# Partial-wave convergence of the two-electron Darwin term

## Premises and dimensions

I use atomic units and a normalised two-electron singlet $\Psi=\Phi(r_1,r_2)(1+r_{12}/2)$, which carries Kato's cusp; $\Phi$ is real, symmetric and smooth in the radii. With $\alpha$ the fine-structure constant, the first-order Breit–Pauli two-electron Darwin energy is

$$E_D=-\pi\alpha^2D,\qquad D=\langle\delta(\mathbf r_{12})\rangle .$$

I define $m_k=\langle r_1^k\delta(\mathbf r_{12})\rangle/D$, cut the expansion of $\Psi$ in $P_l(\cos\theta_{12})$ at $l=L$ with $\Phi$ fixed, and set $X=L+1$.

At radius $r$ the cut blurs the cusp over a length $r/X$, so the relative error of $D$ scales as $r/X$, in bohr. Multiplying by the repulsion $X/r$ and the probability $D(r/X)^3$ gives an energy error of order $D(r/X)^3$.

## Contact term

Put $\nu=l+\tfrac12$, $r=\sqrt{r_1r_2}$ and $u=\ln(r_1/r_2)$. The Legendre coefficients of $1/r_{12}$ are $e^{-\nu|u|}/r$. Multiplying that series by $r_{12}^2=2r^2(\cosh u-\cos\theta_{12})$ gives those of $r_{12}$:

$$c_l=\frac r2\left[\frac{e^{-(\nu+1)|u|}}{\nu+1}-\frac{e^{-(\nu-1)|u|}}{\nu-1}\right].$$

At coalescence $P_l=1$ and $c_l=-r/(\nu^2-1)$, so the sum telescopes:

$$\sum_{l=0}^Lc_l=rt,\qquad t=\frac{X}{X^2-1/4}.$$

The contact amplitude becomes $\Phi(1+rt/2)$, and the truncated value $D_L$ has the relative error

$$\epsilon=\frac{D_L}{D}-1=m_1t+\frac{m_2t^2}{4}=\frac{m_1}{X}+\frac{m_2}{4X^2}+O(X^{-3}).$$

Asymptotically the increments are $D_l-D_{l-1}\simeq-Dm_1/\nu^2$, and truncation overestimates $D$ by $\langle r_1\delta(\mathbf r_{12})\rangle/(L+1)$. Every operator proportional to $\delta(\mathbf r_{12})$ inherits this $1/X$ law.

## Correlation energy

For large $l$, $c_l\simeq-r(1+\nu|u|)e^{-\nu|u|}/\nu^2$. I assume that kinetic energy dominates these waves. Since $-\tfrac12(\nabla_1^2+\nabla_2^2)(r_{12}/2)=-1/r_{12}$, the wave $\Phi c_lP_l/2$ is then the first-order response to the repulsion, with second-order energy

$$E_l=\frac{4\pi^2}{\nu}\int_0^\infty\!dr\int_{-\infty}^\infty\!du\;r^4\Phi^2e^{-\nu|u|}c_l\simeq-\frac{3\pi Dm_3}{2\nu^4}.$$

Summing over $l>L$, the energy is too high by $\Delta E\simeq\pi Dm_3/(2X^3)$. Each wave has squared norm $5\pi Dm_5/(4\nu^6)$ asymptotically, so renormalising would change $\epsilon$ at order $X^{-5}$.

## Regimes and crossovers

I take $\Phi\propto e^{-\zeta(r_1+r_2)}$ with $\alpha\zeta\ll1$. This product has mean $r_{12}$ equal to $35/(16\zeta)$ and mean square $6/\zeta^2$, hence

$$D=\frac{\zeta^3}{8\pi S},\qquad S=1+\frac{35}{16\zeta}+\frac{3}{2\zeta^2},\qquad m_k=\frac{(k+2)!}{2(4\zeta)^k},$$

$$\epsilon=\frac{3t}{4\zeta}+\frac{3t^2}{16\zeta^2}.$$

- **Compact pair, $\zeta\gg1$:** $D\simeq\frac{\zeta^3}{8\pi}\left(1-\frac{35}{16\zeta}\right)$, and the linear term of $\epsilon$ leads.
- **Diffuse pair, $\zeta\ll1$:** $D\simeq\frac{\zeta^5}{12\pi}\left(1-\frac{35\zeta}{24}\right)$. The two leading powers cross at $\zeta=\sqrt{3/2}$.
- **Smallest basis, $X=1$:** $\epsilon=1/\zeta+1/(3\zeta^2)$.
- **Growing basis:** the linear term leads once $t<4\zeta$, that is, beyond $X_c=(1+\sqrt{1+16\zeta^2})/(8\zeta)$. For $\zeta>1/3$ this covers every basis.
- **Large basis:** the Darwin error $E_D\epsilon\simeq-3\alpha^2\zeta^2/(32SX)$ overtakes $\Delta E\simeq15/(256SX^3)$ in magnitude at $X_*=\sqrt{5/8}/(\alpha\zeta)$.

## Numbers for H₂

I model H₂ by this one-centre function at the bond midpoint, with an assumed $\zeta$ of 1.2 per bohr. I represent cc-pVXZ, whose highest angular momentum on hydrogen is $X-1$, by a radially complete cut at $L=X-1$ about that centre. All numbers are this model's.

I obtain $D$ = 0.0178 bohr⁻³ and $E_D$ = −0.0810 meV.

| Basis | $X$ | $\epsilon$ (%) | $E_D\epsilon$ (meV) | Leading $\Delta E$ (meV) |
|---|---|---|---|---|
| cc-pVDZ | 2 | 37.0 | −0.0300 | 51.6 |
| cc-pVTZ | 3 | 23.0 | −0.0186 | 15.3 |
| cc-pVQZ | 4 | 16.7 | −0.0135 | 6.45 |
| cc-pV5Z | 5 | 13.2 | −0.0107 | 3.30 |

The correlation error is the larger throughout the table; the crossover is $X_*$ = 90.

The plot below shows the magnitudes of both errors against $X$ on logarithmic axes, for $\zeta$ = 1.2 per bohr. The Darwin error $|E_D\epsilon|$ quickly approaches its leading term $|E_D|m_1/X$, while the leading correlation error $\Delta E$ starts far above it and falls as $X^{-3}$. The two meet at $X_*$, where each is only about 5.6 × 10⁻⁴ meV, and beyond it the Darwin error is the larger.

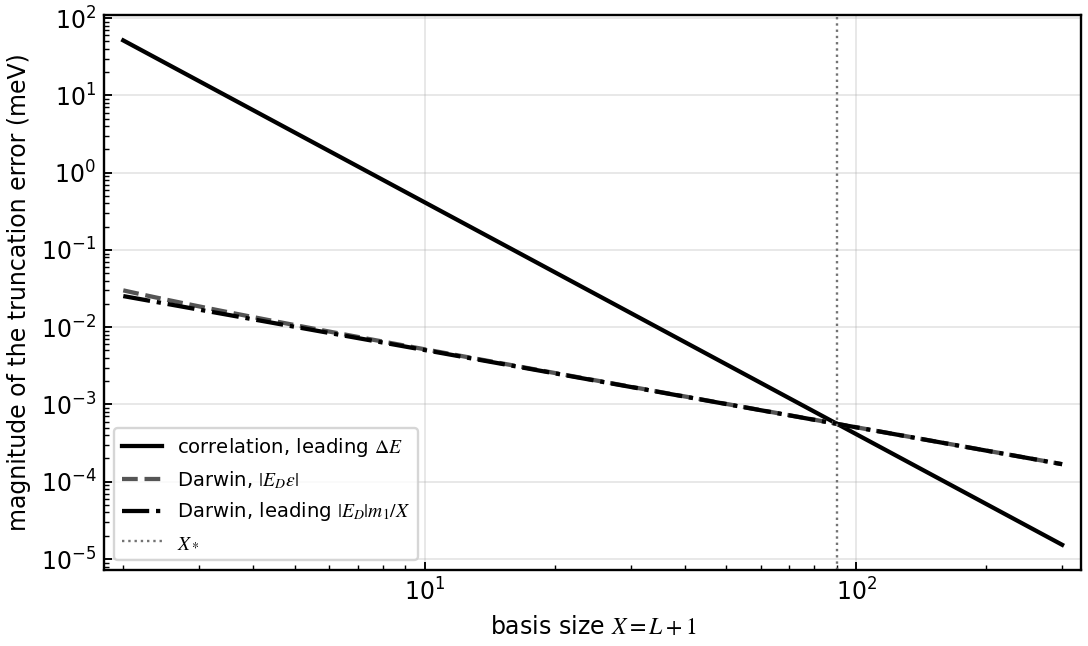

The extrapolation $(X^pD_L-L^pD_{L-1})/(X^p-L^p)$ cancels the $1/X$ term for $p=1$, whereas $p=3$ leaves two thirds of it at large $X$. From $X=3$ and $4$, the remaining error in $D$ is −2.03 % with $p=1$ and 12.2 % with $p=3$.